\section{One $d$ electron in a cubic field with spin--orbit coupling}

\subsection{Premises and conventions}

One electron occupies the ten spin-orbitals of a single $d$ shell, at a site of symmetry $O_h$. The Hamiltonian is
\begin{equation}
H = H_{\mathrm{cub}} + \zeta\,\mathbf{l}\cdot\mathbf{s}, \qquad \zeta>0, \label{eq:H}
\end{equation}
with $\mathbf l$ and $\mathbf s$ in units of $\hbar$ and $\mathbf l$ the orbital angular momentum of the free shell ($l=2$). Coupling to other shells is left out of the model. The axes $x,y,z$ lie along the fourfold axes. The orbital states $|m\rangle$, $m=-2,\dots,2$, carry the Condon--Shortley phases, so that $l_\pm|m\rangle=\sqrt{6-m(m\pm1)}\,|m\pm1\rangle$. Arrows denote $s_z=\pm\tfrac12$.

The $d$ orbitals split into two irreducible sets of the cubic group:
\begin{align}
e_g:&\quad |0\rangle,\quad |\epsilon\rangle=\tfrac{1}{\sqrt2}\bigl(|2\rangle+|{-2}\rangle\bigr), \nonumber\\
t_{2g}:&\quad |1\rangle,\quad |{-1}\rangle,\quad |\eta\rangle=\tfrac{1}{\sqrt2}\bigl(|2\rangle-|{-2}\rangle\bigr). \label{eq:orb}
\end{align}
Here $|0\rangle$ and $|\epsilon\rangle$ have the angular forms $3z^2-r^2$ and $x^2-y^2$. The state $|\eta\rangle$ is $xy$ times a phase, and $|\pm1\rangle$ are combinations of $yz$ and $zx$. Each set occurs once, so by Schur's lemma $H_{\mathrm{cub}}$ is a number on each. Let the difference of the two numbers be $\Delta=10Dq$, with $e_g$ above $t_{2g}$ for $Dq>0$, and let the energy zero be the mean over the shell. The conditions $E_e-E_t=10Dq$ and $2E_e+3E_t=0$ give
\begin{equation}
E_e=6Dq,\qquad E_t=-4Dq. \label{eq:cub}
\end{equation}

\subsection{Decomposition in the double group}

Inversion acts as the identity on $d$ orbitals and on spin, so the 24 proper rotations and their products with the $2\pi$ rotation suffice. All representations below are even, and their index $g$ is dropped. The $2\pi$ rotation reverses the sign of every spinor character. A product of two spinor characters is therefore the same for a rotation and its companion, and the orthogonality sum over 48 elements reduces to an average over 24 rotations.

Angular momentum $j$ has the character $\sin[(2j+1)\alpha/2]/\sin(\alpha/2)$ for a rotation by $\alpha$. Define $\Gamma_6$ by $j=\tfrac12$, $\Gamma_8$ by $j=\tfrac32$, and $\Gamma_7=\Gamma_6\otimes A_2$, where $A_2$ has the character $-1$ for $C_4$ and $+1$ for $E$ and $C_3$. The characters of all three vanish for rotations by $\pi$. The remaining ones are
\begin{equation}
\begin{array}{c|rrr}
 & E & 8C_3 & 6C_4\\ \hline
\Gamma_6 & 2 & 1 & \sqrt2\\
\Gamma_7 & 2 & 1 & -\sqrt2\\
\Gamma_8 & 4 & -1 & 0\\ \hline
t_2 & 3 & 0 & -1\\
e & 2 & -1 & 0\\ \hline
t_2\otimes\Gamma_6 & 6 & 0 & -\sqrt2\\
e\otimes\Gamma_6 & 4 & -1 & 0
\end{array} \label{eq:char}
\end{equation}
The first three rows are orthonormal under the average; for instance, $\Gamma_8$ gives $(16+8)/24=1$. They are thus irreducible and inequivalent. Comparison of the rows gives
\begin{equation}
t_{2g}\otimes\Gamma_6=\Gamma_7\oplus\Gamma_8,\qquad e_g\otimes\Gamma_6=\Gamma_8. \label{eq:dec}
\end{equation}
The ten states form one $\Gamma_7$ doublet and two $\Gamma_8$ quartets. Since $H$ commutes with the double group, $\Gamma_7$ has a single energy, while the $\Gamma_8$ energies are the roots of a $2\times2$ matrix, each root being fourfold degenerate.

\subsection{Sorting by the fourfold rotation}

A rotation by $\pi/2$ about $z$ multiplies $|m\rangle|s_z\rangle$ by $e^{-i\pi\mu/2}$ with $\mu=m+s_z$. Values of $\mu$ that differ by 4 give the same factor, so $\mu$ is a conserved label modulo 4. The representation $\Gamma_8$ contains $\mu=\pm\tfrac12,\pm\tfrac32$ once each. The factor $-1$ of $A_2$ shifts $\mu$ by 2, which turns the labels $\pm\tfrac12$ of $\Gamma_6$ into the labels $\pm\tfrac32$ of $\Gamma_7$.

The sector $\mu=\tfrac12$ therefore contains one state from each $\Gamma_8$ quartet and none from $\Gamma_7$. Among the ten product states, those with $\mu=\tfrac12$ modulo 4 are
\begin{equation}
|0\rangle|{\uparrow}\rangle\ (e_g),\qquad |1\rangle|{\downarrow}\rangle\ (t_{2g}). \label{eq:pair}
\end{equation}
This pair yields the complete $\Gamma_8$ problem.

\subsection{The $\Gamma_8$ matrix}

Write
\begin{equation}
\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+). \label{eq:ls}
\end{equation}
The ladder terms change $s_z$, so the diagonal elements come from $l_zs_z$. They are $0$ for $|0\rangle|{\uparrow}\rangle$ and $1\cdot(-\tfrac12)=-\tfrac12$ for $|1\rangle|{\downarrow}\rangle$. The off-diagonal element comes from $l_+s_-$:
\begin{equation}
\langle 1{\downarrow}|\,\mathbf l\cdot\mathbf s\,|0{\uparrow}\rangle
=\tfrac12\langle1|l_+|0\rangle=\tfrac12\sqrt6=\sqrt{\tfrac32}. \label{eq:off}
\end{equation}
With the cubic energies (\ref{eq:cub}), the matrix in the order (\ref{eq:pair}) is
\begin{equation}
H_{\Gamma_8}=
\begin{pmatrix}
6Dq & \sqrt{\tfrac32}\,\zeta\\[2pt]
\sqrt{\tfrac32}\,\zeta & -4Dq-\tfrac12\zeta
\end{pmatrix}. \label{eq:M8}
\end{equation}
A change of phase of either basis state can alter the phase of the off-diagonal element, but not its modulus, and so leaves the roots unchanged.

The mean of the diagonal elements is $Dq-\zeta/4$ and half their difference is $(\Delta+\zeta/2)/2$. The roots are
\begin{equation}
E_\pm=Dq-\frac{\zeta}{4}\pm\frac S2,\qquad
S=\sqrt{\Bigl(\Delta+\frac{\zeta}{2}\Bigr)^2+6\zeta^2}. \label{eq:E8}
\end{equation}

\subsection{The $\Gamma_7$ level}

The $t_{2g}$ states with $\mu=\tfrac32$ modulo 4 are $|1\rangle|{\uparrow}\rangle$ and $|\eta\rangle|{\downarrow}\rangle$. They span one state of $\Gamma_7$ and one of the $t_{2g}$ quartet $\Gamma_8$. By Schur's lemma the $t_{2g}$ block of $\mathbf l\cdot\mathbf s$ is a number on each representation, and on $\Gamma_8$ this number is $-\tfrac12$, as found above. The trace over the two states is $\tfrac12+0$, because $\langle\eta|l_z|\eta\rangle=0$. The number on $\Gamma_7$ is therefore $\tfrac12-(-\tfrac12)=1$.

The corresponding state can be checked directly. From (\ref{eq:ls}),
\begin{align}
\mathbf l\cdot\mathbf s\,|1{\uparrow}\rangle&=\tfrac12|1{\uparrow}\rangle+\tfrac1{\sqrt2}\bigl(|\epsilon{\downarrow}\rangle+|\eta{\downarrow}\rangle\bigr),\nonumber\\
\mathbf l\cdot\mathbf s\,|\eta{\downarrow}\rangle&=\tfrac1{\sqrt2}|1{\uparrow}\rangle-|\epsilon{\downarrow}\rangle. \label{eq:act}
\end{align}
In the combination
\begin{equation}
|\Gamma_7,\tfrac32\rangle=\sqrt{\tfrac23}\,|1{\uparrow}\rangle+\sqrt{\tfrac13}\,|\eta{\downarrow}\rangle \label{eq:v7}
\end{equation}
the two $|\epsilon{\downarrow}\rangle$ terms cancel and the state is reproduced with eigenvalue 1. Hence
\begin{equation}
E(\Gamma_7)=-4Dq+\zeta. \label{eq:E7}
\end{equation}

\subsection{Order of the levels and limits}

Insertion of $E(\Gamma_7)$ into the characteristic polynomial of (\ref{eq:M8}) gives
\begin{equation}
\det\bigl[H_{\Gamma_8}-E(\Gamma_7)\bigr]
=(10Dq-\zeta)\Bigl(-\frac{3\zeta}{2}\Bigr)-\frac{3\zeta^2}{2}=-15\,Dq\,\zeta. \label{eq:order}
\end{equation}
The polynomial has a positive leading coefficient and is negative between its roots. For $Dq>0$ it follows that $E_-<E(\Gamma_7)<E_+$.

\paragraph{Free shell.} At $Dq=0$ one has $S=5\zeta/2$, so
\begin{equation}
E_+=E(\Gamma_7)=\zeta,\qquad E_-=-\tfrac32\zeta. \label{eq:free}
\end{equation}
These agree with $\tfrac{\zeta}{2}[j(j+1)-6-\tfrac34]$ for $j=\tfrac52$ and $j=\tfrac32$. The sixfold level $j=\tfrac52$ consists of $\Gamma_7$ and one $\Gamma_8$, and the fourfold level $j=\tfrac32$ is the other $\Gamma_8$.

\paragraph{Strong field.} The splitting of the levels derived from $t_{2g}$ is
\begin{equation}
\delta=E(\Gamma_7)-E_-=-\frac{\Delta}{2}+\frac{5\zeta}{4}+\frac S2. \label{eq:delta}
\end{equation}
For $\zeta/\Delta\to0$ at $Dq>0$, the expansion $S=\Delta+\zeta/2+3\zeta^2/\Delta+O(\zeta^3/\Delta^2)$ gives
\begin{equation}
\delta=\frac{3\zeta}{2}+\frac{3\zeta^2}{2\Delta}+O\!\left(\frac{\zeta^3}{\Delta^2}\right). \label{eq:series}
\end{equation}
Since $S>\Delta+\zeta/2$, the splitting exceeds $3\zeta/2$ at every finite $\Delta>0$.

The leading term has an angular-momentum form. Let $P$ project on $t_{2g}$ and set $\mathbf L=-P\,\mathbf l\,P$. In the basis $|1\rangle,|\eta\rangle,|{-1}\rangle$, the operator $L_z$ is diagonal with entries $-1,0,1$, and
\begin{equation}
L_+|1\rangle=-\sqrt2\,|\eta\rangle,\qquad L_+|\eta\rangle=\sqrt2\,|{-1}\rangle,\qquad L_+|{-1}\rangle=0. \label{eq:Leff}
\end{equation}
These operators obey $[L_z,L_+]=L_+$, $[L_+,L_-]=2L_z$ and $\mathbf L^2=2$, so $\mathbf L$ is an angular momentum of length 1. The projected coupling is $-\zeta\,\mathbf L\cdot\mathbf s$. With $\mathbf j_{\mathrm{eff}}=\mathbf L+\mathbf s$, it equals $-\zeta/2$ for $j_{\mathrm{eff}}=\tfrac32$ and $+\zeta$ for $j_{\mathrm{eff}}=\tfrac12$, which are the $\Gamma_8$ and $\Gamma_7$ values in this limit.

How do the levels of the free shell go over into those of the strong cubic field? The energies (\ref{eq:E8}) and (\ref{eq:E7}) are plotted in units of $\zeta$ against $\Delta/\zeta$, which leaves no other parameter to fix. The $j=\tfrac52$ level splits as the field sets in: its quartet rises, while its $\Gamma_7$ doublet descends and approaches the lower quartet, their separation falling from $5\zeta/2$ towards $3\zeta/2$.

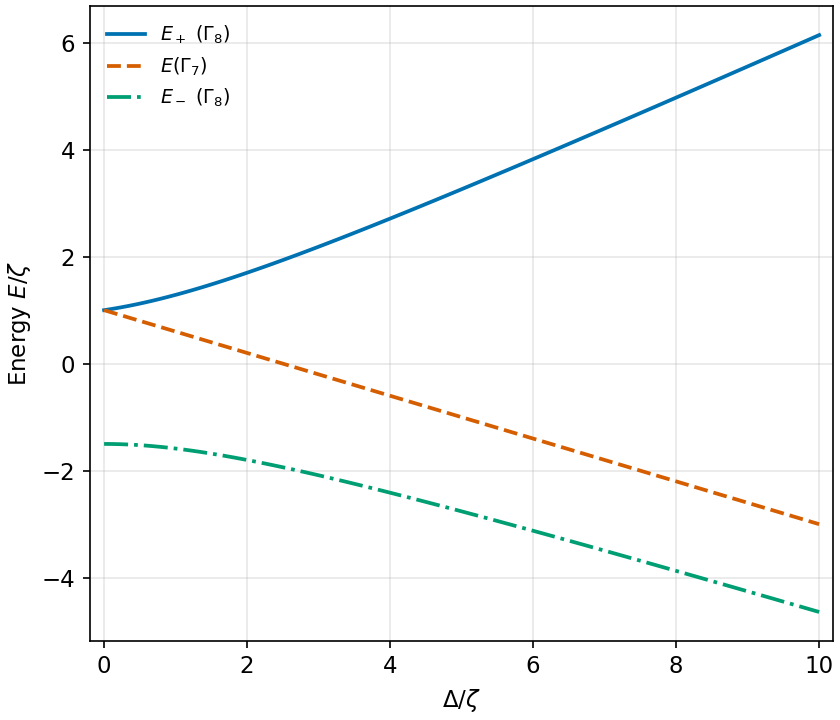

\subsection{Mixing of $e_g$ into the lower quartet}

For $Dq>0$ define $\varphi$ by $\tan2\varphi=\sqrt6\,\zeta/(\Delta+\zeta/2)$ with $0<2\varphi<\pi/2$. The lower eigenvector of (\ref{eq:M8}) is $-\sin\varphi\,|0{\uparrow}\rangle+\cos\varphi\,|1{\downarrow}\rangle$. Because $\cos2\varphi=(\Delta+\zeta/2)/S$, its $e_g$ weight is
\begin{equation}
w_e=\sin^2\varphi=\frac12\left(1-\frac{\Delta+\zeta/2}{S}\right). \label{eq:we}
\end{equation}

\subsection{Numerical illustration: an electron trapped in a model memory oxide}

Consider a model memory oxide in which a $d^0$ cation at a regular octahedral site traps one electron and becomes a $d^1$ centre. The assumed parameters are $\Delta=10Dq=$ 3 eV and $\zeta=$ 0.25 eV. Equation (\ref{eq:E8}) gives $S=$ 3.184 eV, which is the separation $E_+-E_-$ of the two quartets. Equation (\ref{eq:delta}) then places the $\Gamma_7$ doublet 405 meV above the ground quartet. The strong-field value $3\zeta/2$ is 375 meV, so mixing with $e_g$ raises the splitting by 29.7 meV. The $e_g$ weight of the ground quartet from (\ref{eq:we}) is 0.93\%. In this model the trapped electron has a fourfold degenerate ground level and two excited levels, at $\delta$ and $S$.